# Choose the number of pole pairs for a cold chain

A model chain of 40 sites needs its Fermi occupations $f$ at $k_BT=0.1$ eV without diagonalization. A sum $f_P$ over $P$ pole pairs supplies them, at the cost of one matrix inverse per pair. Subtracting its leading error, $\beta x/(2\pi^2P)$, costs no further inverse. Here $x=\varepsilon-\mu$ is the level energy measured from the chemical potential, and $\beta=1/k_BT$.

Every occupation must be right to within ±0.05. Choose the cheapest of the four sums drawn, with or without the subtraction. How far could the chain then be cooled?

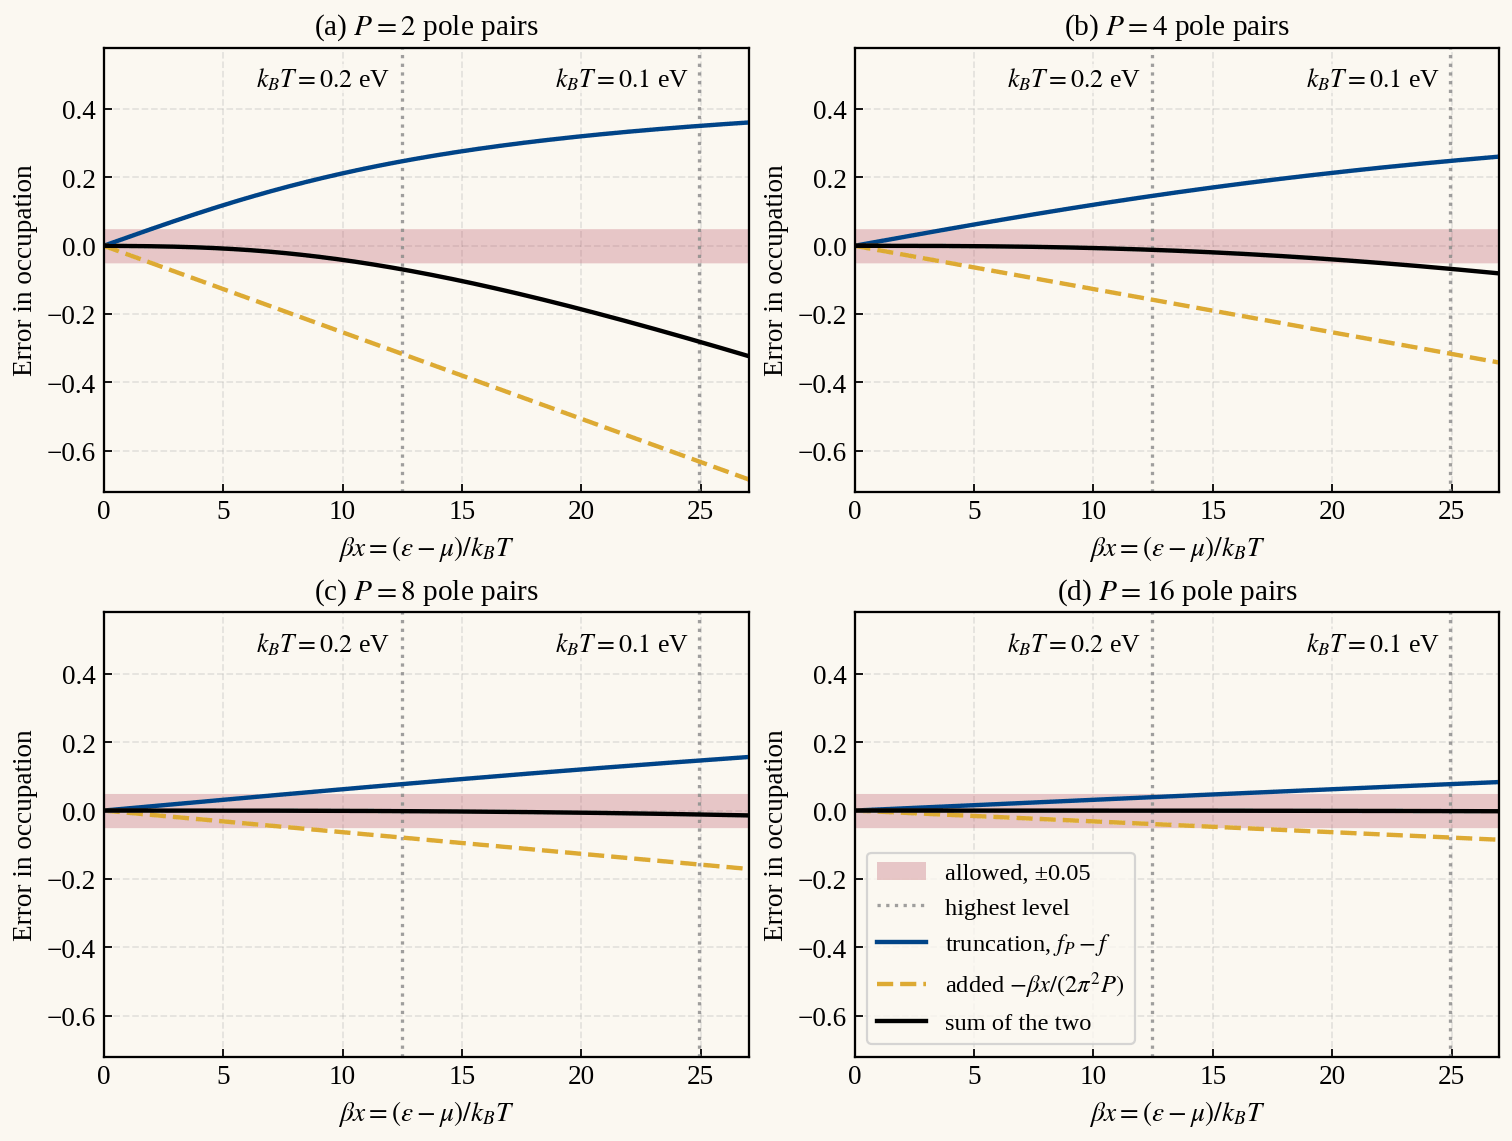

**Choice: $P=8$, with the subtraction.** Judge at the right-hand dotted line, the level farthest from $\mu$; errors below $\mu$ only change sign. There the black curve is outside the band in (b) but inside it in (c), using about a quarter of the allowance. Without the subtraction, even 16 pairs fail.

**Margin in temperature.** The black curve in (c) is nearly that in (b) stretched twofold along $\beta x$, because the error depends almost only on $\beta x/P$. Read where black leaves the band in (b) and double that $\beta x$. Dividing the farthest level's 2.49 eV by the result gives the coldest allowed $k_BT$: about 0.057 eV.